# Does a ditelluride window still close at ΔH/ΔS if the heat capacities don't cancel?

**Question.** A ditelluride that borders its metal and liquid tellurium is said to lose its stability window at $T=\Delta H/\Delta S$, whatever tellurium vapour pressure I apply. My case is a defective WTe₂ film, so I subtract an excess enthalpy from $\Delta H$. But I took $\Delta H$ and $\Delta S$ at one reference temperature and used them at a much higher one. Where does their constancy enter, and how far does the closing temperature move without it?

---

**Answer.** It enters at the last step, when $\Delta G(T)=0$ is solved for $T$. In the model film below, dropping it lowers the closing temperature by 17.3 K to first order.

## Where the assumption enters

Take W and liquid Te as pure phases, Te₂ as an ideal gas, and the condensed phases as unaffected by total pressure. The film's defects are frozen in and disappear when it decomposes. Let $p$ denote the partial pressure of Te₂, $p^\circ$ the standard pressure, and all molar quantities refer to one mole of WTe₂. Two equilibria bound the window:

$$\mathrm{WTe_2(film)=W+Te_2(g)},\qquad \Delta G_1=-RT\ln(p_\text{dec}/p^\circ)$$

$$\mathrm{2\,Te(l)=Te_2(g)},\qquad \Delta G_2=-RT\ln(p_\text{sat}/p^\circ)$$

Subtracting the second from the first gives

$$\mathrm{WTe_2(film)=W+2\,Te(l)},\qquad \Delta G=RT\ln\frac{p_\text{sat}}{p_\text{dec}} .$$

The film is stable against loss of tellurium, without condensation of liquid, for $p_\text{dec}<p<p_\text{sat}$. The applied pressure selects a point on this scale but moves neither boundary. The window therefore closes where $\Delta G(T)=0$, and constancy has not been used so far.

Let $\Delta H_r$ and $\Delta S_r$ be the values for the perfect crystal at a reference temperature $T_r$. The film has an excess enthalpy $h$, independent of temperature, and no excess entropy. Since $h$ belongs to the reactant, it lowers the decomposition enthalpy to $\Delta H_r-h$. If this and $\Delta S_r$ are now held constant, the closing temperature is

$$T_0=\frac{\Delta H_r-h}{\Delta S_r}.$$

That step assumes $\Delta C_p=C_p(\mathrm{W})+2C_p(\mathrm{Te,l})-C_p(\mathrm{film})=0$.

## The first correction

Let $\Delta C_p$ be a nonzero constant instead. Then

$$\Delta H(T)=\Delta H_r-h+\Delta C_p(T-T_r),\qquad \Delta S(T)=\Delta S_r+\Delta C_p\ln\frac{T}{T_r},$$

and the closing condition becomes

$$0=\Delta H_r-h-T\Delta S_r+\Delta C_p\left[T-T_r-T\ln\frac{T}{T_r}\right].$$

Insert $T=T_0+\delta T$. The constant part leaves $-\Delta S_r\,\delta T$. To first order in $\Delta C_p$, the bracket is evaluated at $T_0$, so

$$\boxed{\;\delta T=-\frac{\Delta C_p}{\Delta S_r}\left[T_0\ln\frac{T_0}{T_r}-T_0+T_r\right]\;}$$

The bracket in this result vanishes at $T_0=T_r$. Its derivative with respect to $T_0$ is $\ln(T_0/T_r)$, negative below $T_r$ and positive above, so the bracket is positive on both sides. With $\Delta S_r>0$, a positive $\Delta C_p$ thus closes the window earlier and a negative one closes it later, whichever side of $T_r$ the estimate lies on.

## Size for the defective film

These are assumed values for a model film, not data for WTe₂:

- $T_r=$ 800 K
- $\Delta H_r=$ 65 kJ/mol
- $\Delta S_r=$ 50 J/(mol K)
- $h=$ 5 kJ/mol
- $\Delta C_p=$ 10 J/(mol K)

The model also assumes that no other phase intervenes between $T_r$ and the closing temperature. The last column solves the full closing condition numerically.

| Model | $T_0$ (K) | First-order $\delta T$ (K) | Full solution (K) |
|---|---:|---:|---:|
| Perfect crystal, $h=0$ | 1300 | −26.2 | 1276 |
| Defective film | 1200 | −17.3 | 1184 |

For the film, the full shift is −16.0 K, so the first-order formula slightly overstates the lowering.

The full solution touches the first-order line at $\Delta C_p=0$ and bends above it on both sides. Both closing temperatures are plotted for the defective film against $\Delta C_p$, with $T_r=$ 800 K, $\Delta H_r=$ 65 kJ/mol, $\Delta S_r=$ 50 J/(mol K) and $h=$ 5 kJ/mol held fixed; the horizontal line marks the constant estimate $T_0$. First order therefore overstates the lowering for positive $\Delta C_p$ and understates the rise for negative $\Delta C_p$.

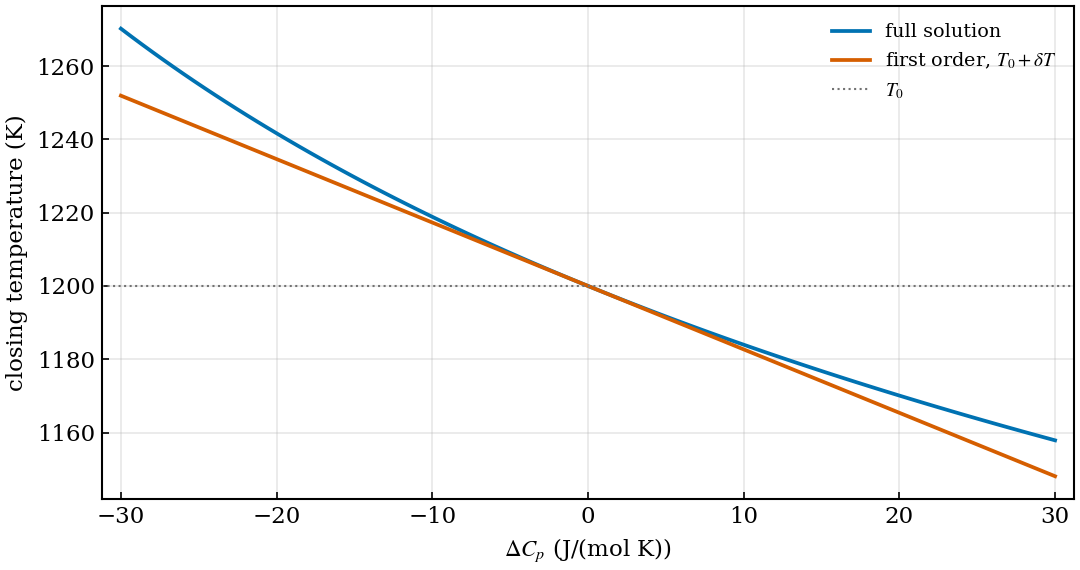

The defects also change the correction itself. Differentiating the boxed result at fixed $\Delta H_r$ gives

$$\frac{\partial(\delta T)}{\partial h}=\frac{\Delta C_p}{\Delta S_r^2}\ln\frac{T_0}{T_r}.$$

This is positive here: the excess enthalpy brings $T_0$ closer to $T_r$ and makes the negative correction smaller in magnitude. With constant $\Delta H$ and $\Delta S$, the defects lower the closing temperature by 100 K; in the full solution they lower it by 92.1 K.

## What it means for the pressure window

At $T_0$ the constant part of $\Delta G$ is zero, which leaves $\Delta G(T_0)=\Delta S_r\,\delta T$, with $\delta T$ the boxed expression. Hence

$$\frac{p_\text{sat}}{p_\text{dec}}\bigg|_{T_0}=\exp\left(\frac{\Delta S_r\,\delta T}{RT_0}\right),$$

which is 0.917 for the film. At the temperature where the constant estimate puts the closing point, saturated tellurium vapour already falls short of the decomposition pressure.

The ratio rule survives in the form $T_c=\Delta H(T_c)/\Delta S(T_c)$, with the film's enthalpy and entropy of decomposition both taken at the closing temperature $T_c$.